\section*{Border-trap capacitance dispersion in a GaN insulated gate}

\textbf{Question.} An insulator of thickness $t_d$ and permittivity $\varepsilon_d$ lies directly on a recessed GaN channel. Traps inside the insulator exchange electrons with the channel by tunnelling. Find, to first order in the trap density, the capacitance that they add at angular frequency $\omega$. Show how this capacitance and its dispersion depend on the semiconductor capacitance, and evaluate the result for a 20 nm SiO$_2$ gate.

\subsection*{Premises and conventions}

Capacitances are per unit area. The coordinate $x$ runs from the GaN interface, $x=0$, to the gate, $x=t_d$. The elementary charge is $q>0$. The small-signal potential $\phi(x)$ is measured from the fixed Fermi level of the channel contact, and the gate carries the small signal $\phi(t_d)=v$.

\begin{enumerate}
\item The semiconductor responds with a frequency-independent capacitance $C_s$: its charge changes by $-C_s\phi(0)$. There are no traps in the interface plane itself.
\item The border-trap density $N_E$, per volume and energy, is uniform in depth and flat in energy around the Fermi level. In the formulas the energy is in joules, so $q^2N_E$ has the unit F\,m$^{-3}$.
\item Traps exchange electrons with the channel alone, with the time constant $\tau(x)=\tau_0e^{2\kappa x}$. Here $\kappa$ is the decay constant of the wave-function amplitude, and $\tau_0$ and $\kappa$ are held fixed.
\item The response has a sharp front: traps with $\omega\tau<1$ follow the signal in phase, and traps with $\omega\tau>1$ keep their charge.
\end{enumerate}

\subsection*{(a) Depth of the responding traps}

The front lies where $\omega\tau_0e^{2\kappa x_m}=1$. Taking the logarithm gives
\begin{equation}
x_m=\frac{1}{2\kappa}\ln\frac{1}{\omega\tau_0}.
\label{front}
\end{equation}
The derivation takes $0<x_m<t_d$. Since $\tau$ grows with $x$, the responding traps fill the interval $0<x<x_m$.

\subsection*{(b) Trap charge}

A local potential $\phi$ lowers the trap levels by $q\phi$ relative to the fixed Fermi level. With a flat density of levels, the electron density in the traps rises by $N_Eq\phi$. Each electron carries $-q$, so the small-signal charge density is
\begin{equation}
\rho(x)=-q^2N_E\,\phi(x)\quad(0<x<x_m),\qquad \rho(x)=0\quad(x_m<x<t_d).
\end{equation}
Poisson's equation, $\varepsilon_d\phi''=-\rho$, becomes
\begin{equation}
\varepsilon_d\phi''=q^2N_E\,\phi\quad(0<x<x_m),\qquad \phi''=0\quad(x_m<x<t_d),
\label{poisson}
\end{equation}
with $\phi$ and $\phi'$ continuous at $x_m$.

Gauss's law at the two faces of the insulator gives
\begin{equation}
\varepsilon_d\phi'(0)=C_s\phi(0),\qquad C=\frac{\varepsilon_d\phi'(t_d)}{v},
\label{boundary}
\end{equation}
where $C$ is the gate capacitance, because the gate charge is $\varepsilon_d\phi'(t_d)$.

\subsection*{(c) The gate without traps}

For $N_E=0$ the potential is linear. Write it as $\phi=v\,u(x)$. The conditions $u(t_d)=1$ and $\varepsilon_du'(0)=C_su(0)$ give
\begin{equation}
u(x)=C_0\left(\frac{1}{C_s}+\frac{x}{\varepsilon_d}\right),\qquad
\frac{1}{C_0}=\frac{1}{C_s}+\frac{t_d}{\varepsilon_d}.
\label{u}
\end{equation}
Since $\varepsilon_du'=C_0$, the trap-free gate capacitance is the series capacitance $C_0$.

\subsection*{(d) Added capacitance}

Multiply Poisson's equation by $u$ and integrate over the insulator. Because $u''=0$, two integrations by parts yield
\begin{equation}
q^2N_E\int_0^{x_m}u\,\phi\,dx
=\varepsilon_d\int_0^{t_d}\left(u\phi''-\phi u''\right)dx
=\varepsilon_d\left[u\phi'-\phi u'\right]_0^{t_d}.
\end{equation}
At $x=0$ both functions obey the same condition, so the bracket is $u(0)C_s\phi(0)-\phi(0)C_su(0)=0$. At $x=t_d$ it equals $vC-vC_0$. Therefore
\begin{equation}
C-C_0=q^2N_E\int_0^{x_m}u(x)\,\frac{\phi(x)}{v}\,dx .
\label{identity}
\end{equation}
No expansion in $N_E$ has been made so far. The integral already has a factor $N_E$ in front, so to first order $\phi/v$ is replaced by its trap-free value $u$:
\begin{equation}
\boxed{\;\Delta C=q^2N_EC_0^2\int_0^{x_m}\left(\frac{1}{C_s}+\frac{x}{\varepsilon_d}\right)^2dx\;}
\label{result}
\end{equation}
One factor $u$ is the share of the gate signal that reaches a trap. The other is the share of the trap's charge that is imaged on the gate.

\subsection*{(e) Closed form and dependence on $C_s$}

Define the length $d_s=\varepsilon_d/C_s$. Then $u=(d_s+x)/(d_s+t_d)$, and integration gives
\begin{equation}
\Delta C=q^2N_E\,\frac{(d_s+x_m)^3-d_s^3}{3(d_s+t_d)^2}.
\label{closed}
\end{equation}
For $C_s\to\infty$, $d_s\to0$ and
\begin{equation}
\Delta C\to\frac{q^2N_E\,x_m^3}{3t_d^2}.
\label{limit}
\end{equation}
At fixed depth,
\begin{equation}
\frac{\partial u}{\partial d_s}=\frac{t_d-x}{(d_s+t_d)^2}>0\qquad(x<t_d).
\end{equation}
A larger $C_s$ means a smaller $d_s$, hence a smaller $u^2$ at every responding trap. With $x_m$ and $N_E$ fixed, stronger accumulation that raises $C_s$ therefore lowers $\Delta C$ towards the nonzero limit \eqref{limit}.

The same holds for the dispersion. Differentiating \eqref{result} with \eqref{front} gives
\begin{equation}
\frac{d\,\Delta C}{d\ln\omega}=-\frac{q^2N_E}{2\kappa}\,u(x_m)^2 .
\label{slope}
\end{equation}
The capacitance falls with rising frequency, and the magnitude of the slope decreases as $C_s$ grows.

\subsection*{(f) Numerical illustration}

The model gate has $t_d=$ 20 nm of SiO$_2$ with an assumed relative permittivity of 3.9. The GaN $c$ axis is taken normal to the interface. The channel's charge change is assumed to sit in a plane 2 nm below the interface, with the potential of that plane held at the reference. The channel is then a plate capacitor, $C_s=\varepsilon_{\mathrm{GaN}}/z_c$. The relative permittivity of GaN along $c$ is 10.4 (compiled value for 300 K, Ioffe Institute).

The assumed trap parameters are $N_E=$ 2 × 10¹⁸ cm$^{-3}$\,eV$^{-1}$, $\tau_0=$ 10⁻¹⁰ s and $\kappa=$ 5 nm$^{-1}$. The results below belong to this model.

The capacitances are $C_s=$ 4600 nF\,cm$^{-2}$ and $C_0=$ 166 nF\,cm$^{-2}$, and $d_s=$ 0.750 nm. Equations \eqref{front}, \eqref{closed} and \eqref{limit} give:

\begin{center}
\begin{tabular}{lccc}
Frequency $\omega/2\pi$ (Hz) & $x_m$ (nm) & $\Delta C$ (nF\,cm$^{-2}$) & $\Delta C$, $C_s\to\infty$ (nF\,cm$^{-2}$)\\
\hline
1000 & 1.43 & 0.246 & 0.0778\\
10⁶ & 0.737 & 0.0711 & 0.0107
\end{tabular}
\end{center}

The dispersion between the two frequencies is
\begin{equation}
\Delta C(\omega_1)-\Delta C(\omega_2)=q^2N_E\,\frac{(d_s+x_1)^3-(d_s+x_2)^3}{3(d_s+t_d)^2},
\end{equation}
where $x_1$ and $x_2$ are the front depths at the lower and the higher frequency. Its value is 0.175 nF\,cm$^{-2}$, or 0.105 percent of $C_0$. For $C_s\to\infty$ at the same front depths it would be 0.0671 nF\,cm$^{-2}$.

The closed form \eqref{closed} of part (e) is plotted against $C_s$ at 1000 Hz and 10⁶ Hz, together with the difference of the two values, for $t_d=$ 20 nm and with $\varepsilon_d$, $N_E$, $\tau_0$ and $\kappa$ fixed at the values of the model gate. All three curves fall as $C_s$ grows and flatten towards their nonzero limits. At the $C_s$ of the model gate, marked by the vertical line, they still lie well above these limits.

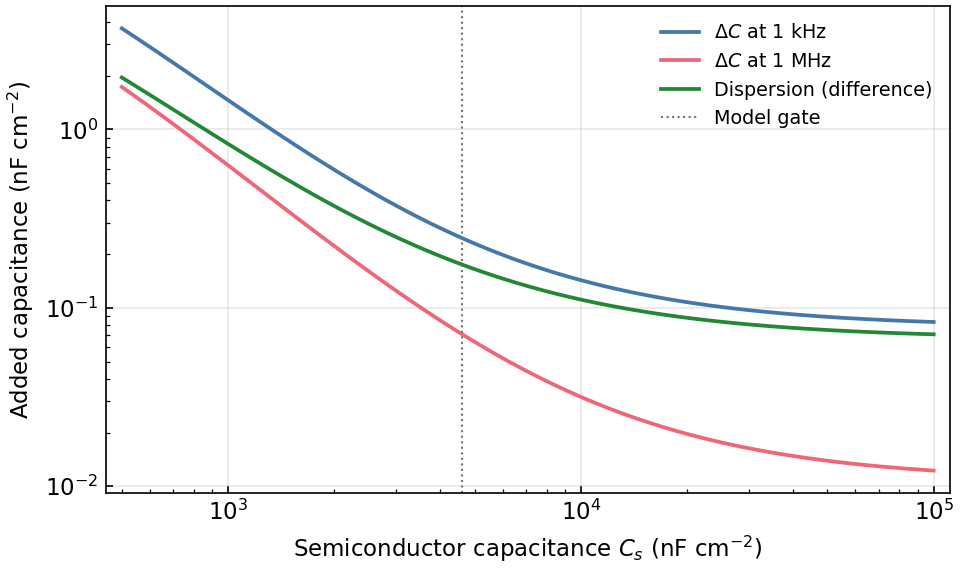

\textbf{Check of the first-order step.} Let $\lambda^2=q^2N_E/\varepsilon_d$. In the trap region, the solution of \eqref{poisson} that obeys the condition at $x=0$ is proportional to
\begin{equation}
g(x)=d_s\cosh\lambda x+\frac{\sinh\lambda x}{\lambda}.
\end{equation}
Beyond $x_m$ it continues as a straight line with slope $g'(x_m)$. Equation \eqref{boundary} then gives, without expansion in $N_E$,
\begin{equation}
C=\frac{\varepsilon_d\,g'(x_m)}{g(x_m)+(t_d-x_m)\,g'(x_m)} .
\end{equation}
At the lower frequency this yields $C-C_0=$ 0.242 nF\,cm$^{-2}$. The first-order value is larger by 1.5 percent.

\textbf{Answer.} The border traps of the model gate add 0.246 nF\,cm$^{-2}$ at the lower frequency and 0.0711 nF\,cm$^{-2}$ at the higher one, to first order in $N_E$.